\section*{Does the recoil cutoff shift the peak of the Thompson spectrum?}

\subsection*{Question}

I am modelling W atoms sputtered by 5 keV Xe$^+$. For power-law recoil scattering with exponent $m$ and a planar surface barrier $U$, my notes give the sputtered flux per unit energy and solid angle as
\begin{equation}
J_0(E,\theta)\propto\frac{E\cos\theta}{(E+U)^{3-2m}},
\qquad E_{\rm peak}=\frac{U}{2(1-m)},
\end{equation}
``far below the cutoff''. For $m=0$ the peak is at $U/2$. Where does the cutoff enter the derivation, and how far does it move the peak in my case?

\subsection*{Answer}

The cutoff is the largest energy $T_m$ that the ion can give to a target atom. It enters when the spectrum inside the solid is replaced by its leading power at low energy. For $m=0$ and the source law assumed below, the first correction to that power is of relative order $\sqrt{(E+U)/T_m}$, so ``far below'' has to hold for a square root.

\paragraph{The model.} The target is a uniform random medium, without electronic energy loss or bulk binding. Along its path, an atom of energy $\varepsilon$ makes recoils of energy $T$ at the rate $\kappa\,\varepsilon^{-m}T^{-1-m}\,dT$ per unit length, with $0\le m<1$. The struck atom leaves with $T$ and the striking atom keeps $\varepsilon-T$. The ion, taken at its full energy, supplies primary recoils uniformly in space at the rate $A\,T^{-3/2}\,dT$ per unit volume and time, for $0<T<T_m$. This source law is an assumption of the model.

Let $\phi(\varepsilon)\,d\varepsilon$ be the path length covered per unit volume and time by atoms with energies in $d\varepsilon$. In the steady state, the sum of $\varepsilon^s$ over all moving atoms is constant. What collisions remove from it, the source must replace. With $T=\varepsilon t$ this gives, for $s>1$,
\begin{equation}
\kappa\,\chi_m(s)\int_0^{T_m}\phi(\varepsilon)\,\varepsilon^{s-2m}\,d\varepsilon
=\frac{A\,T_m^{\,s-1/2}}{s-1/2},
\end{equation}
\begin{equation}
\chi_m(s)=\int_0^1\frac{1-(1-t)^s-t^s}{t^{1+m}}\,dt .
\end{equation}

\paragraph{Where the assumption enters.} A term $a\,\varepsilon^{-1-\sigma}$ in $\phi$ contributes $a\,T_m^{\,q-\sigma}/(q-\sigma)$ to the moment $\int_0^{T_m}\phi\,\varepsilon^{q}\,d\varepsilon$. By Mellin inversion, the poles of the moment, read from right to left, therefore give the expansion of $\phi$ for small $\varepsilon/T_m$.

Energy conservation makes $\chi_m(1)=0$. For any other $s$ with ${\rm Re}\,s\ge1$, the real part of $1-(1-t)^s-t^s$ is positive for almost all $t$, so $\chi_m$ has no further zero there. The rightmost pole is thus at $s=1$, that is at $q=1-2m$, and
\begin{equation}
\phi(\varepsilon)\propto\varepsilon^{-(2-2m)}\qquad(\varepsilon/T_m\to0).
\end{equation}
This is the step that uses ``far below the cutoff''. Every pole further left has been dropped.

The rest is the surface. Take the flux arriving there to be isotropic, with the spectrum of the uniform medium. The number crossing the surface plane is then proportional to $\phi(\varepsilon)\cos\theta_i\,d\varepsilon\,d\Omega_i$, with angles measured from the outward normal. A planar barrier gives $\varepsilon=E+U$ and conserves the parallel momentum, $\varepsilon\sin^2\theta_i=E\sin^2\theta$. Hence
\begin{equation}
\cos\theta_i\,d\varepsilon\,d\Omega_i=\frac{E}{E+U}\cos\theta\,dE\,d\Omega ,
\end{equation}
which turns the leading power into $J_0$. Setting $\partial J_0/\partial E=0$ gives $E+U=(3-2m)E$, the peak in your notes.

\paragraph{The first correction.} Now take $m=0$ and keep the next pole. The integral becomes
\begin{equation}
\chi_0(s)=\sum_{k=1}^{\infty}\left(\frac1k-\frac1{k+s}\right)-\frac1s ,
\end{equation}
and the series continues it to negative $s$. Its imaginary part has the sign of ${\rm Im}\,s$, so all its zeros are real. On the real axis it rises between neighbouring poles, which lie at $0,-1,-2,\dots$ The zero at $s=1$ is therefore followed by a zero $s_1$ between $-1$ and $0$. Between these two lies the pole at $s=1/2$, which comes from the source. The two leading terms need
\begin{equation}
\chi_0'(1)=\frac{\pi^2}{6},\qquad \chi_0(1/2)=-2\ln2 ,
\end{equation}
and the residues at $s=1$ and $s=1/2$ give
\begin{equation}
\phi(\varepsilon)=\frac{A}{\kappa}\left[\frac{12}{\pi^2}\,\frac{T_m^{1/2}}{\varepsilon^{2}}
-\frac{1}{2\ln2}\,\frac{1}{\varepsilon^{3/2}}+\dots\right].
\end{equation}
Behind the barrier this becomes
\begin{equation}
J(E,\theta)\propto\frac{E\cos\theta}{(E+U)^3}
\left[1-b\sqrt{\frac{E+U}{T_m}}\,\right],
\qquad b=\frac{\pi^2}{24\ln2}=0.593.
\end{equation}
The bracket falls with $E$, so the peak moves down. To first order in $b$, the logarithmic derivative vanishes where
\begin{equation}
\frac1E-\frac3{E+U}-\frac{b}{2\sqrt{T_m(E+U)}}=0 .
\end{equation}
Put $E=U/2+\delta$. The first two terms give $-8\delta/(3U^2)$ to first order in $\delta$, and the last is evaluated at $E+U=3U/2$. The result is
\begin{equation}
\delta=-\frac{\sqrt6}{16}\,b\,U\sqrt{\frac{U}{T_m}} .
\end{equation}

\paragraph{Your case.} With masses of 131.29 amu for Xe and 183.84 amu for W, a head-on elastic collision transfers
\begin{equation}
T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E_{\rm ion}=4.86\ {\rm keV}.
\end{equation}
For the barrier I use an assumed $U=9$ eV. The numbers below belong to this model target, with $m=0$ and the source law above.

\begin{itemize}
\item The uncorrected peak is at $U/2=4.50$ eV. The formula for $\delta$ gives a shift of −0.035 eV, or −0.78\% of the peak energy. Maximising the corrected $J$ numerically puts the peak at 4.464 eV.
\item At the uncorrected peak energy, the bracket lowers the flux by 3.1\% relative to the leading term.
\item At an emission energy of 100 eV, it lowers the flux by 8.9\%.
\end{itemize}

A reduction common to all energies would not shift the maximum. What shifts it is the slope of the bracket.

The flux $J$ at a fixed emission angle, divided by the maximum of its leading term, is plotted against the emission energy for $m=0$ and $U=9$ eV, with the square-root correction at ion energies of 5 keV and 0.5 keV. The correction lowers the curve, more strongly at the smaller ion energy, while the maximum stays close to $U/2$.

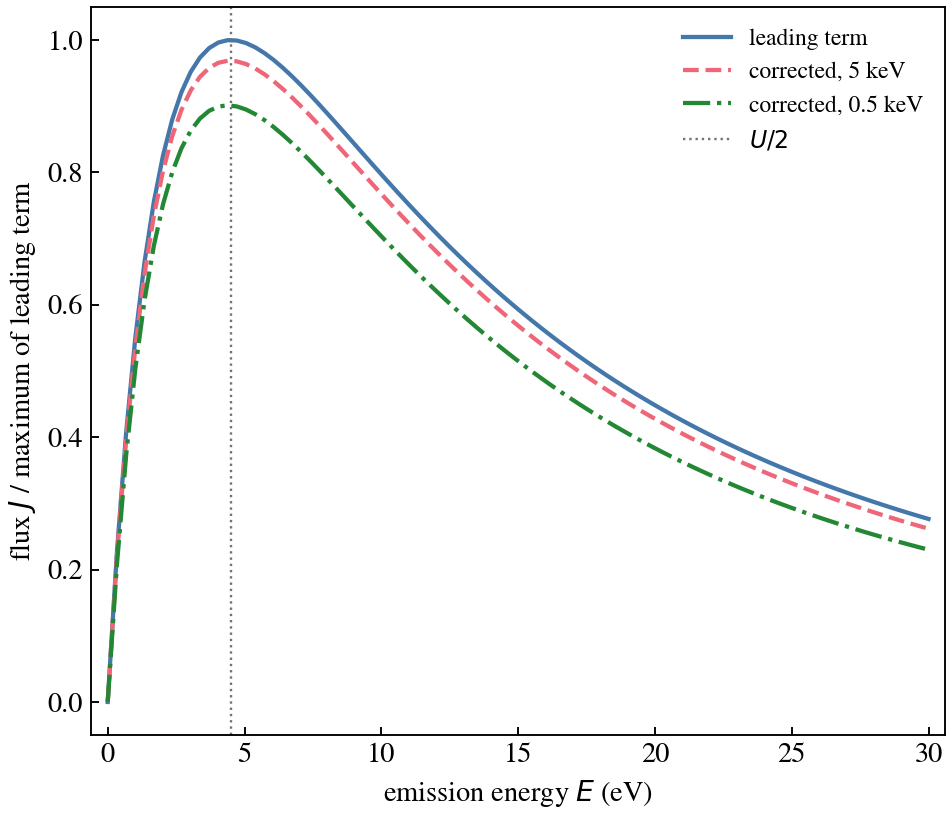

The next term can be checked in the same way. The pole at $s_1=-0.567$ adds $-d\,[(E+U)/T_m]^{1-s_1}$ to the bracket, with
\begin{equation}
d=\frac{\pi^2}{12\,(1/2-s_1)\,\chi_0'(s_1)}=0.0816.
\end{equation}
At 100 eV this term is 0.021\%, smaller than the square-root term by more than a factor of one hundred.

For this model you can therefore keep $U/2$ as the peak position if an error of one percent is acceptable. For the spectrum at higher emission energies, include the square-root factor. At fixed $U$ and fixed masses, the relative peak shift scales as $E_{\rm ion}^{-1/2}$, so lowering the ion energy by a factor of four doubles it within this first-order result.